# Subband densities and separation from two Shubnikov–de Haas frequencies

Two occupied subbands of a two-dimensional electron gas give the resistance two fundamental frequencies in $1/B$. For equal parabolic masses these frequencies fix the density of each subband without knowledge of the mass. Together with the mass they fix the energy separation of the subband edges. The derivation counts the states below the Fermi level with and without a magnetic field and compares the two counts.

## 1. Premises and conventions

The elementary charge is $e>0$, so an electron carries the charge $-e$. The channel lies in the plane $xy$, and a uniform field $B>0$ points along $z$, perpendicular to it. SI units are used, and densities are numbers per area. The premises are as follows.

1. Motion along $z$ separates from motion in the plane. It gives subband edges $E_0<E_1$, which do not depend on $B$.
2. Both subbands are isotropic and parabolic with the same mass $m$:
$$E_i(\mathbf k)=E_i+\frac{\hbar^2k^2}{2m},\qquad i=0,1 .$$
3. Each subband has one valley and a twofold spin degeneracy. Zeeman and spin–orbit splittings are set to zero.
4. The temperature is zero. The total density does not change with $B$. The Fermi level at $B=0$ is $E_F$, and $E_F>E_1$ when both subbands are occupied.
5. Disorder spreads the energy of each Landau level by a Lorentzian distribution of half width $\Gamma$, independent of $B$ and equal for both subbands. The spread acts on the oscillating part of the state count, and the smooth part is kept at its zero-field form.
6. The oscillating relative change of the longitudinal resistivity is, to first order in the level-broadening factor $R$ defined in Section 4, a linear combination of the relative oscillations of the two subband densities of states at the Fermi level. Its coefficients $A_i(B)$ are nonzero and do not oscillate in $1/B$.

A term $a(B)\cos(2\pi f/B+\varphi)$, with an amplitude $a$ that does not oscillate in $1/B$ and a constant phase $\varphi$, is said to have the frequency $f$. Since $f/B$ is a pure number, $f$ is measured in tesla.

## 2. Subband densities without a field

In a plane of unit area, the states of one spin have the density $1/(2\pi)^2$ in $\mathbf k$ space. At zero temperature subband $i$ is filled up to the wave number $k_i$ given by

$$\frac{\hbar^2k_i^2}{2m}=E_F-E_i .$$

With two spins its density is therefore

$$n_i=\frac{2}{(2\pi)^2}\int_0^{k_i}2\pi k\,dk=\frac{k_i^2}{2\pi}=\frac{m}{\pi\hbar^2}(E_F-E_i).\tag{1}$$

The density of states per subband is the constant

$$D=\frac{m}{\pi\hbar^2}.\tag{2}$$

It is the same for both subbands because the masses are equal.

## 3. Landau levels and their degeneracy

Take the vector potential $\mathbf A=(0,Bx,0)$, whose curl is $B$ along $z$. For the charge $-e$ the in-plane Hamiltonian is

$$H=\frac{p_x^2+(p_y+eBx)^2}{2m}.$$

It commutes with $p_y$, so the eigenfunctions can be written as $e^{iky}\chi(x)$. For each $k$ this leaves

$$\left[\frac{p_x^2}{2m}+\frac{m\omega_c^2}{2}(x-x_k)^2\right]\chi=\varepsilon\chi,\qquad \omega_c=\frac{eB}{m},\qquad x_k=-\frac{\hbar k}{eB}.$$

This is a harmonic oscillator centred at $x_k$. Its energies do not depend on $k$, and the levels of subband $i$ are

$$E_{i,n}=E_i+\hbar\omega_c\left(n+\tfrac12\right),\qquad n=0,1,2,\dots\tag{3}$$

To count the states in one level, take a rectangle with sides $L_x$ and $L_y$ and periodic boundary conditions along $y$. The values of $k$ are then spaced by $2\pi/L_y$, and the centres are spaced by $2\pi\hbar/(eBL_y)=h/(eBL_y)$. The number of centres in the length $L_x$, per area and in the limit of a large rectangle, is $eB/h$. With two spins each level holds

$$\frac{2eB}{h}=D\hbar\omega_c\tag{4}$$

electrons per area. The equality follows from (2): $D\hbar\omega_c=\dfrac{m}{\pi\hbar^2}\,\dfrac{\hbar eB}{m}=\dfrac{eB}{\pi\hbar}$.

## 4. The oscillating count of states

Let $N_i(E,B)$ be the number of states per area of subband $i$ below the energy $E>E_i$, and let

$$\xi_i=\frac{E-E_i}{\hbar\omega_c}.$$

Without broadening, the number of levels below $E$ is the number of integers $n\ge0$ with $n+\frac12<\xi_i$. Away from the steps this number is $\lfloor\xi_i+\frac12\rfloor$, so (4) gives

$$N_i=D\hbar\omega_c\left\lfloor\xi_i+\tfrac12\right\rfloor .$$

The difference $\xi-\lfloor\xi+\frac12\rfloor$ has period 1 and equals $\xi$ for $-\frac12<\xi<\frac12$. It is odd there, so its Fourier series contains sines with the coefficients

$$2\int_{-1/2}^{1/2}\xi\sin(2\pi s\xi)\,d\xi=-\frac{(-1)^s}{\pi s},\qquad s=1,2,\dots$$

Hence, away from the steps,

$$\left\lfloor\xi+\tfrac12\right\rfloor=\xi+\frac1\pi\sum_{s=1}^{\infty}\frac{(-1)^s}{s}\sin(2\pi s\xi).\tag{5}$$

Broadening shifts a level by an energy $\epsilon$ with the probability density $P(\epsilon)=\Gamma/[\pi(\epsilon^2+\Gamma^2)]$. For $q>0$ its cosine transform is

$$\int_{-\infty}^{\infty}P(\epsilon)\cos(q\epsilon)\,d\epsilon=e^{-q\Gamma}.$$

This follows by Fourier inversion from $\int_0^\infty e^{-\Gamma q}\cos(q\epsilon)\,dq=\Gamma/(\Gamma^2+\epsilon^2)$. The sine transform vanishes because $P$ is even. The average of $\sin[q(E-E_i-\epsilon)]$ is therefore $e^{-q\Gamma}\sin[q(E-E_i)]$. In harmonic $s$ of (5) one has $q=2\pi s/(\hbar\omega_c)$, so this harmonic is multiplied by $R^s$, where

$$R=\exp\left(-\frac{2\pi\Gamma}{\hbar\omega_c}\right)=\exp\left(-\frac{2\pi m\Gamma}{\hbar eB}\right).\tag{6}$$

With premise 5 the count becomes

$$N_i(E,B)=D(E-E_i)+\frac{D\hbar\omega_c}{\pi}\sum_{s=1}^{\infty}\frac{(-R)^s}{s}\sin(2\pi s\xi_i).\tag{7}$$

Its derivative with respect to $E$ is the density of states,

$$g_i=D\left[1+2\sum_{s=1}^{\infty}(-R)^s\cos(2\pi s\xi_i)\right]
=D\,\frac{1-R^2}{1+2R\cos(2\pi\xi_i)+R^2}.\tag{8}$$

The closed form is the real part of a geometric series, which converges because $0<R<1$. The expression is largest when $\cos(2\pi\xi_i)=-1$, which means $\xi_i=n+\frac12$. The maxima thus lie at the Landau levels (3), which confirms the alternating sign.

## 5. The Fermi level at fixed total density

At fixed total density the Fermi level in the field is $E_F+\delta(B)$. It has to be shown that $\delta$ does not change the fundamental frequencies. Define the phases at the zero-field Fermi level,

$$\theta_i=\frac{2\pi(E_F-E_i)}{\hbar\omega_c},\qquad \phi=\frac{2\pi\delta}{\hbar\omega_c}.$$

At zero field the total density is $\sum_iD(E_F-E_i)$, summed over the $p$ occupied subbands. Equating it to $\sum_iN_i(E_F+\delta,B)$ gives

$$pD\delta+\frac{D\hbar\omega_c}{\pi}\sum_i\sum_{s=1}^{\infty}\frac{(-R)^s}{s}\sin[s(\theta_i+\phi)]=0 .$$

The sum over $s$ is the imaginary part of $-\ln(1+Re^{i(\theta_i+\phi)})$. Multiplication by $2\pi/(pD\hbar\omega_c)$ then yields

$$\phi=\frac2p\sum_i\arctan\frac{R\sin(\theta_i+\phi)}{1+R\cos(\theta_i+\phi)} .\tag{9}$$

The right side is of first order in $R$, so $\phi$ is too. To this order

$$\phi=\frac{2R}{p}\sum_i\sin\theta_i+O(R^2).\tag{10}$$

For two occupied subbands the factor $2/p$ is 1.

The relative oscillation of the density of states at the actual Fermi level follows from (8):

$$\frac{g_i-D}{D}=-2R\cos(\theta_i+\phi)+O(R^2)=-2R\cos\theta_i+O(R^2).\tag{11}$$

The last step holds because the shift $\phi$ is of order $R$ and is multiplied by another $R$. The oscillation of the Fermi level therefore leaves the first-order terms unchanged.

At second order the shift does produce new terms. For two subbands, the expansion of $-2R\cos(\theta_0+\phi)$ contains

$$2R^2\sin\theta_0\sin\theta_1=R^2\left[\cos(\theta_0-\theta_1)-\cos(\theta_0+\theta_1)\right].$$

These terms carry the difference and the sum of the two fundamental frequencies. The frequencies to be used below are the fundamentals, whose amplitudes are of first order in $R$.

## 6. From frequencies to densities

Premise 6 and (11) give the resistivity oscillation to first order in $R$:

$$\frac{\Delta\rho}{\rho_0}=-2R\left[A_0(B)\cos\theta_0+A_1(B)\cos\theta_1\right].$$

By (6), $R$ is a monotonic function of $B$ and adds no oscillation. Inserting $\omega_c=eB/m$ into the phases gives

$$\theta_i=\frac{2\pi m(E_F-E_i)}{\hbar e}\,\frac1B=\frac{2\pi f_i}{B},$$

and therefore

$$f_i=\frac{m(E_F-E_i)}{\hbar e}.\tag{12}$$

Since $E_0<E_1$, the larger fundamental frequency belongs to the lower subband: $f_0>f_1$.

Solving (12) for the filling energy gives

$$E_F-E_i=\frac{\hbar e f_i}{m}.\tag{13}$$

Insertion into (1) cancels the mass:

$$n_i=\frac{m}{\pi\hbar^2}\,\frac{\hbar e f_i}{m}=\frac{e f_i}{\pi\hbar}.$$

With $h=2\pi\hbar$ this is

$$\boxed{\,n_i=\frac{2e}{h}f_i\,}\qquad i=0,1.\tag{14}$$

The factor 2 is the spin degeneracy of premise 3. The densities are those at zero field, because $\theta_i$ contains the zero-field Fermi level. The total density is $n_0+n_1=2e(f_0+f_1)/h$.

## 7. The subband separation

Both filling energies in (13) are measured up to the same Fermi level. Their difference removes it:

$$E_1-E_0=(E_F-E_0)-(E_F-E_1),$$

so that

$$\boxed{\,E_1-E_0=\frac{\hbar e}{m}(f_0-f_1)\,}.\tag{15}$$

Equations (14) and (15) also give the equivalent form

$$E_1-E_0=\frac{\pi\hbar^2}{m}(n_0-n_1).$$

The separation is inversely proportional to the mass, while the densities do not contain it.

When the second subband is empty at zero field, $E_F\le E_1$, and a single fundamental frequency $f_d$ remains. Equation (13) for the lower subband then sets a lower bound on the separation in that state:

$$E_1-E_0\ge E_F-E_0=\frac{\hbar e f_d}{m}.\tag{16}$$

The second subband begins to fill when $E_F=E_1$. Its frequency (12) starts from zero at this point.

## 8. Illustration: a model GaN channel before and after illumination

Consider a model GaN channel that meets the premises, with an assumed mass $m$ of 0.2 free-electron masses and an assumed level half width $\Gamma$ of 2 meV. The resistance is recorded up to 8 T. In the dark the second subband is empty, and the made-up reading is one fundamental frequency $f_d$ of 180 T. After illumination the second subband is occupied, and the made-up readings are $f_0$ = 195 T and $f_1$ = 12 T.

By (6), $R$ grows with $B$, so its largest value in the record is reached at the highest field. There $R$ = 0.0663, which is below one tenth, and the fundamentals are evaluated to first order in $R$.

The restriction to first order in $R$ is illustrated by the density of states (8), plotted in units of $D$ against $\xi_i$ at $B$ = 8 T, both in full and as its first-order part $1-2R\cos(2\pi\xi_i)$. For the assumed $\Gamma$ of 2 meV the two curves nearly coincide. For half this width they separate visibly, and the full expression has higher, narrower maxima at the Landau levels and shallower minima between them.

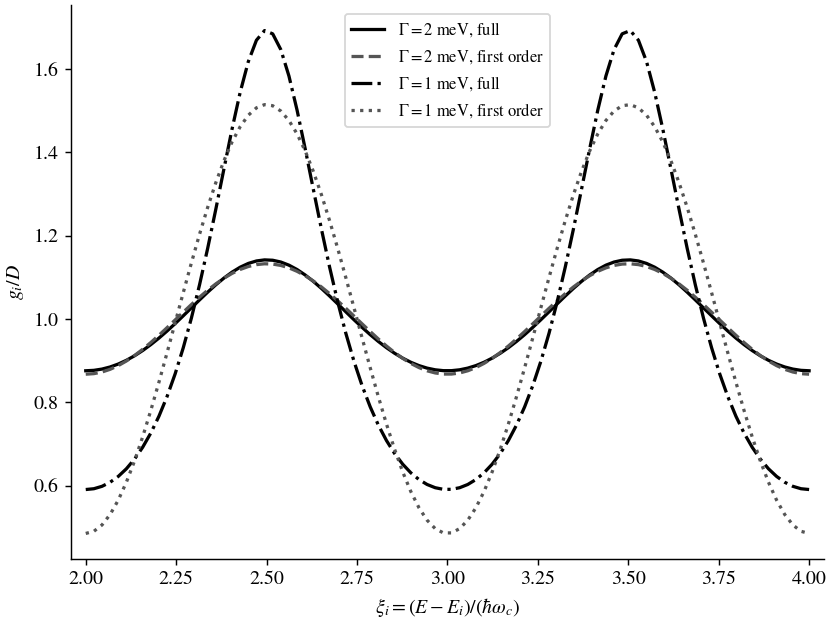

Equations (13) and (14) give the following values.

| State and subband | Frequency (T) | Density (cm$^{-2}$) | Filling energy (meV) |
|---|---:|---:|---:|
| Dark, lower | 180 | 8.70 × 10¹² | 104 |
| Illuminated, lower | 195 | 9.43 × 10¹² | 113 |
| Illuminated, second | 12 | 5.80 × 10¹¹ | 6.95 |

The total density after illumination is 1.00 × 10¹³ cm$^{-2}$. Illumination has added

$$\Delta n=\frac{2e}{h}(f_0+f_1-f_d),$$

which is 1.31 × 10¹² cm$^{-2}$. The second subband was empty before, so its whole density belongs to this increase and makes up the fraction 0.444 of it.

The separation after illumination follows from (15):

$$E_1-E_0=\frac{\hbar e}{m}(f_0-f_1),$$

which equals **105.9 meV** for the model channel. In the dark, (16) requires a separation of at least 104.2 meV. The illuminated value lies above this bound, so the three readings are compatible with a separation that illumination leaves unchanged.